Critical stress of a circular blister: modulus of a nitride film from threshold debond radii

PROBLEM

Five Si(001) wafers, each of thickness t = 725 µm, are coated with a compressed film, a model of silicon nitride. Particles lying on the wafers before coating have left circular debonds with a wide spread of radii. On each wafer the small debonds are flat and the large ones have buckled into blisters. Three quantities are recorded: the film thickness h, the change κ of wafer curvature caused by the film, and the apparent radius r that separates flat from buckled debonds. All readings are made for this exercise and rounded as data are, so the inferred parameters belong to the model film.

Wafer   h (nm)   κ (1/m)   r (µm)
1       200      0.0152    2.6
2       350      0.0244    5.0
3       500      0.0317    8.0
4       650      0.0391    10.9
5       800      0.0456    13.8

Use the following premises.

1. The film is homogeneous, isotropic and linearly elastic, with the same Young's modulus E and Poisson ratio ν on all wafers. Before buckling it carries a uniform equi-biaxial stress σ, counted positive in compression, which may differ from wafer to wafer.

2. Over a debond of true radius R the film is an initially flat, thin Kirchhoff plate, clamped at the rim. The particle removes the adhesion, but it is given no height and exerts no force. No pressure difference acts across the film.

3. The wafer bends linearly, with small deflection. The thickness and stiffness of the film are left out beside those of the wafer, and the debonds do not affect the curvature. κ is positive when the coated face becomes convex. For silicon take C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018), treated as free of error.

4. The imaging method misplaces the rim by an unknown constant distance δ, so that R = r + δ.

5. Each apparent radius has an independent error of zero mean and standard deviation s = 0.1 µm, rounding included. The readings of h, κ and t each have one calibration error common to all wafers, with relative standard uncertainties of 1.5 %, 2 % and 0.5 %, respectively. These errors are independent of one another and of the radius errors, and there are no others.

Tasks:

(a) Derive the critical stress of a circular debond and show that the first buckling mode is axisymmetric.
(b) Find the film stress on each wafer.
(c) Infer the plane-strain modulus E′ = E/(1 − ν²) and the offset δ.
(d) Derive their uncertainties, and find the bias that results from setting δ = 0.
(e) A sixth wafer of the same thickness, read with the same instruments, has h₆ = 400 nm and κ₆ = 0.0200 1/m. Find the critical stress of a debond of apparent radius b = 6.5 µm on it, and decide whether this debond buckles.

SOLUTION

(a) Critical stress

A uniform in-plane stress puts no traction on the interface, so a flat debond carries the same stress as the bonded film. Write N = σh for the compressive force per unit length and D = E′h³/12 for the bending stiffness. Let ρ and θ be polar coordinates on the debond, and let w be the deflection, positive away from the wafer. To second order in w the energy changes by

ΔU = ½ ∫ [D(∇²w)² − N|∇w|²] dA.   (1)

The Gaussian-curvature term of the bending energy is absent because it integrates to zero for a clamped rim. The flat state is stable as long as ΔU is positive for every nonzero w. The critical force is therefore the minimum of the quotient D∫(∇²w)² dA / ∫|∇w|² dA, which is the lowest eigenvalue N of

D∇⁴w + N∇²w = 0, with w = ∂w/∂ρ = 0 at ρ = R.   (2)

With k² = N/D the equation reads (∇² + k²)∇²w = 0. Its solutions are sums of a solution of the Helmholtz equation and a harmonic function. Those that are regular at the centre and have angular order m = 0, 1, 2, … are

w = [A Jₘ(kρ) + B(ρ/R)ᵐ] cos mθ,

where Jₘ is the Bessel function of the first kind. With z = kR the two rim conditions become

A Jₘ(z) + B = 0,
A z Jₘ′(z) + mB = 0.

A nonzero solution requires mJₘ(z) − zJₘ′(z) = 0. By the Bessel recurrence relation the left side equals zJₘ₊₁(z), so the buckling condition is

Jₘ₊₁(kR) = 0.   (3)

By the interlacing theorem for Bessel zeros, the first positive zero increases with the order. The lowest eigenvalue thus belongs to m = 0, and the first mode is axisymmetric. It has kR = j, where j = 3.8317 is the first positive zero of J₁. The mode m = 1 has kR = 5.1356 and needs a force 1.80 times as large.

From N = j²D/R² the critical stress is

σc = (j²/12) E′(h/R)² = c E′(h/R)², with c = 1.2235.   (4)

The modulus in (4) is the plane-strain modulus because it enters through D.

The mode shape is w ∝ J₀(jρ/R) − J₀(j). Since J₀′ = −J₁ and J₁ is positive between 0 and j, this shape falls monotonically from the centre to zero at the rim. It has one sign and can lift off without entering the wafer, so the constraint w ≥ 0 leaves (4) unchanged.

As a check, the trial shape w = (1 − ρ²/R²)² gives the quotient 16D/R². This lies 9.0 % above j²D/R², on the side required by the minimum principle.

(b) Film stresses

In a (001) wafer with equal in-plane strains ε and no normal stress, the strain along the normal is −2C₁₂ε/C₁₁. The in-plane stress is then Mε, with the biaxial modulus

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 180.2 GPa.

The film force N acts at a distance t/2 from the midplane of the wafer. Equating its moment Nt/2 to the bending moment Mt³κ/12 gives Stoney's relation,

N = Mt²κ/6, σ = Mt²κ/(6h).   (5)

No elastic constant of the film appears in (5), so the stress is known independently of E′. The values are listed in the table of part (c).

(c) Inversion

At the threshold radius σ = σc. Solving (4) for R gives R = h√(cE′/σ). To make this linear in the unknowns, choose a reference modulus E₀ = 100 GPa, which cancels from E′ and δ, and define

x = h√(cE₀/σ) = √[6cE₀h³/(Mt²κ)], a = √(E′/E₀).   (6)

The length x follows from the readings: it is the threshold radius that a film of modulus E₀ would have. Then R = ax, and premise 4 gives

r = ax − δ.   (7)

The slope yields E′ and the intercept yields δ. Separating them requires at least two different values of x. Since E and ν enter (7) through E′ alone, these data cannot determine them separately.

The radius errors are independent and of equal size, so we minimise χ² = Σ(rᵢ − axᵢ + δ)²/s², where the sum runs over the five wafers. Write x̄ and r̄ for the means and S = Σ(xᵢ − x̄)². Setting the derivatives with respect to a and δ to zero gives

a = Σ(xᵢ − x̄)rᵢ/S, δ = ax̄ − r̄.   (8)

The stresses, the lengths x and the residuals e = r − (ax − δ) are:

Wafer   σ (GPa)   x (µm)   e (µm)
1       1.200     2.020    0.06
2       1.101     3.690    -0.12
3       1.001     5.528    0.03
4       0.950     7.378    0.07
5       0.900     9.328    -0.04

Here x̄ = 5.589 µm, r̄ = 8.06 µm and S = 33.53 µm². Hence a = 1.546, and

E′ = E₀a² = 239 GPa, δ = 0.58 µm.

The positive δ means that the images understate the debond radius. The minimum is χ² = 2.7, against an expectation of 3 for five readings and two fitted parameters. The line thus describes the data within their stated scatter.

(d) Propagation of errors

Radius errors. Let u denote a standard uncertainty. By (8) the slope is a linear combination a = Σpᵢrᵢ with weights pᵢ = (xᵢ − x̄)/S. These satisfy Σpᵢ = 0 and Σpᵢ² = 1/S. For independent errors of variance s² it follows that

u²(a) = s²/S, u²(r̄) = s²/5, cov(a, r̄) = (s²/5)Σpᵢ = 0.   (9)

Because a and r̄ are uncorrelated, δ = ax̄ − r̄ has

u²(δ) = s²(1/5 + x̄²/S), cov(a, δ) = x̄s²/S.   (10)

The results are u(a) = 0.017 and u(δ) = 0.11 µm, with a correlation coefficient cov(a, δ)/[u(a)u(δ)] = 0.91. The correlation is positive because the fitted line passes through (x̄, r̄): a steeper line has a lower intercept −δ. To first order, E′ = E₀a² turns the slope error into a relative uncertainty 2u(a)/a = 2.2 %.

Calibration errors. Suppose the readings of h, κ and t are the true values multiplied by α, β and γ. By (6), every xᵢ is multiplied by the same factor

g = √[α³/(βγ²)].

By (8), the slope becomes a/g. The products axᵢ are unchanged, and with them δ, the residuals and χ². A good fit therefore gives no evidence about these calibrations. The inferred modulus is multiplied by

1/g² = βγ²/α³.   (11)

The film thickness enters with the third power because the curvature fixes N directly, the threshold then fixes D = NR²/j², and E′ = 12D/h³.

Linearising (11) and adding the independent contributions in quadrature gives

[u(E′)/E′]² = [2u(a)/a]² + [3u(h)/h]² + [u(κ)/κ]² + [2u(t)/t]².   (12)

Source             Contribution to u(E′)/E′ (%)
Threshold radii    2.2
Film thickness     4.5
Curvature          2.0
Wafer thickness    1.0
Combined           5.5

The inferred parameters, with their standard uncertainties, are

E′ = (239 ± 13) GPa, δ = (0.58 ± 0.11) µm.

The film thickness is the largest source and supplies 67 % of the variance of E′. Removing the radius errors altogether would still leave a relative uncertainty of 5.0 %.

Bias from setting δ = 0. A single wafer would then give the estimate E₀(r/x)². For error-free data this equals E′(1 − δ/R)², which for 0 < δ < R is too low, and more so for small debonds. Wafer 1 gives 166 GPa and wafer 5 gives 219 GPa.

A least-squares line through the origin has the slope a₀ = Σxᵢrᵢ/Σxᵢ². Insert rᵢ = axᵢ − δ + eᵢ and use Σxᵢeᵢ = 0, which is the condition that χ² be stationary in a. The result is

a₀ = a − δ Σxᵢ/Σxᵢ².   (13)

This slope gives a modulus of 213 GPa, which is 11 % below the result of the full fit. It also raises χ² to 32.6, against an expectation of 4 for one fitted parameter. The data thus require the offset, which lies 5.5 standard uncertainties from zero.

(e) The sixth wafer

Equation (5) gives σ₆ = 0.789 GPa. The true radius of the debond is b + δ = 7.08 µm, and (4) gives

σc = cE′[h₆/(b + δ)]² = 0.933 GPa.

The errors of E′ and δ are correlated, so we rewrite this result in the uncorrelated quantities b, r̄ and a. Define

y = (b + δ)/a = x̄ + (b − r̄)/a.

With x₆ computed from (6), the critical stress and the load ratio q are

σc = cE₀(h₆/y)², q = σ₆/σc = (y/x₆)².   (14)

Small changes in b, r̄ and a change y by dy = [db − dr̄ − (y − x̄)da]/a. The reading b has its own independent error s. Using (9) and ay = b + δ, we obtain

u(q)/q = [2s/(b + δ)] √[1 + 1/5 + (y − x̄)²/S] = 3.1 %.   (15)

Under the calibration errors both y and x₆ are multiplied by g, so q is unchanged and (15) is its whole first-order uncertainty. The critical stress itself is multiplied by α²/g² = βγ²/α, the same factor that multiplies σ₆ in (5). Its uncertainty is therefore

[u(σc)/σc]² = [u(q)/q]² + [u(h)/h]² + [u(κ)/κ]² + [2u(t)/t]².   (16)

The results are

σc = (0.93 ± 0.04) GPa, q = 0.846 ± 0.026.

The ratio q is known more precisely than either σc or E′, because the calibration factors cancel from it. It lies 5.8 standard uncertainties below the buckling value q = 1, so under premises 1 to 5 the debond on the sixth wafer stays flat.

Where does this debond lie relative to the threshold found on the other five wafers? In the plot of apparent radius against the length x of (6), with E₀ = 100 GPa, the five readings follow the line r = ax − δ, which separates flat debonds below it from buckled ones above, whereas the best line through the origin passes above the smallest radii and below the largest. The sixth debond, with b = 6.5 µm at x₆ = 4.98 µm, lies 0.62 µm below the line r = ax − δ, on the flat side.

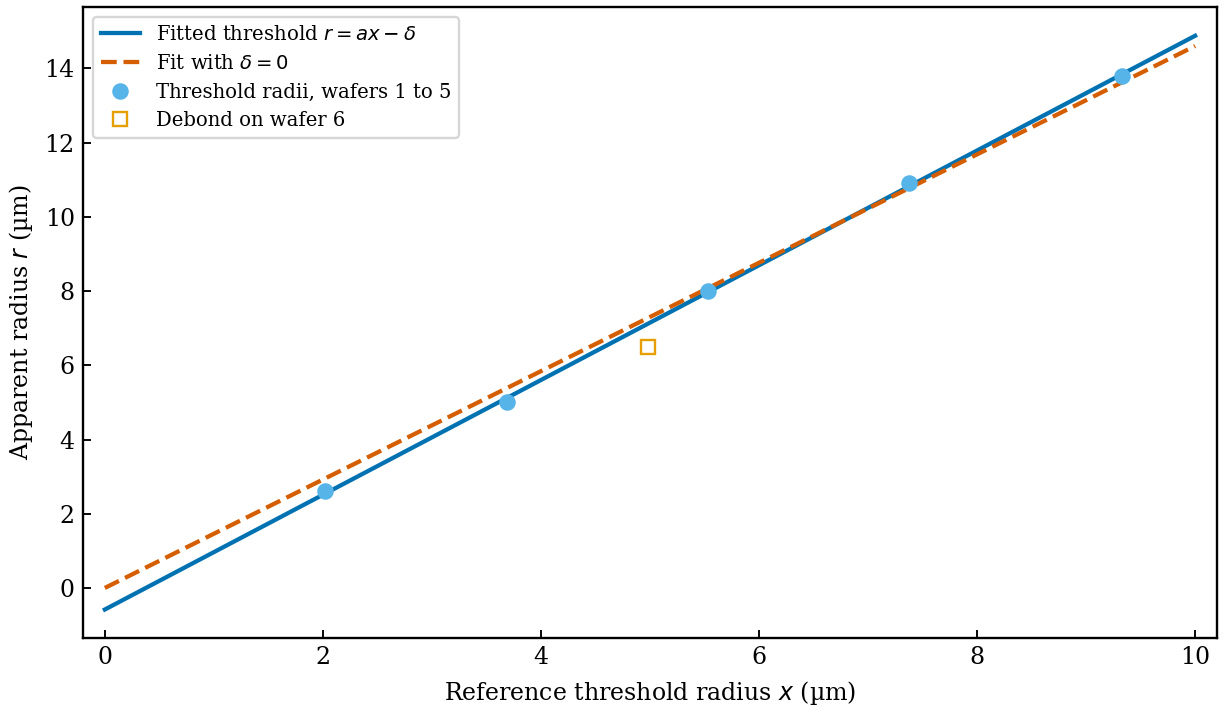

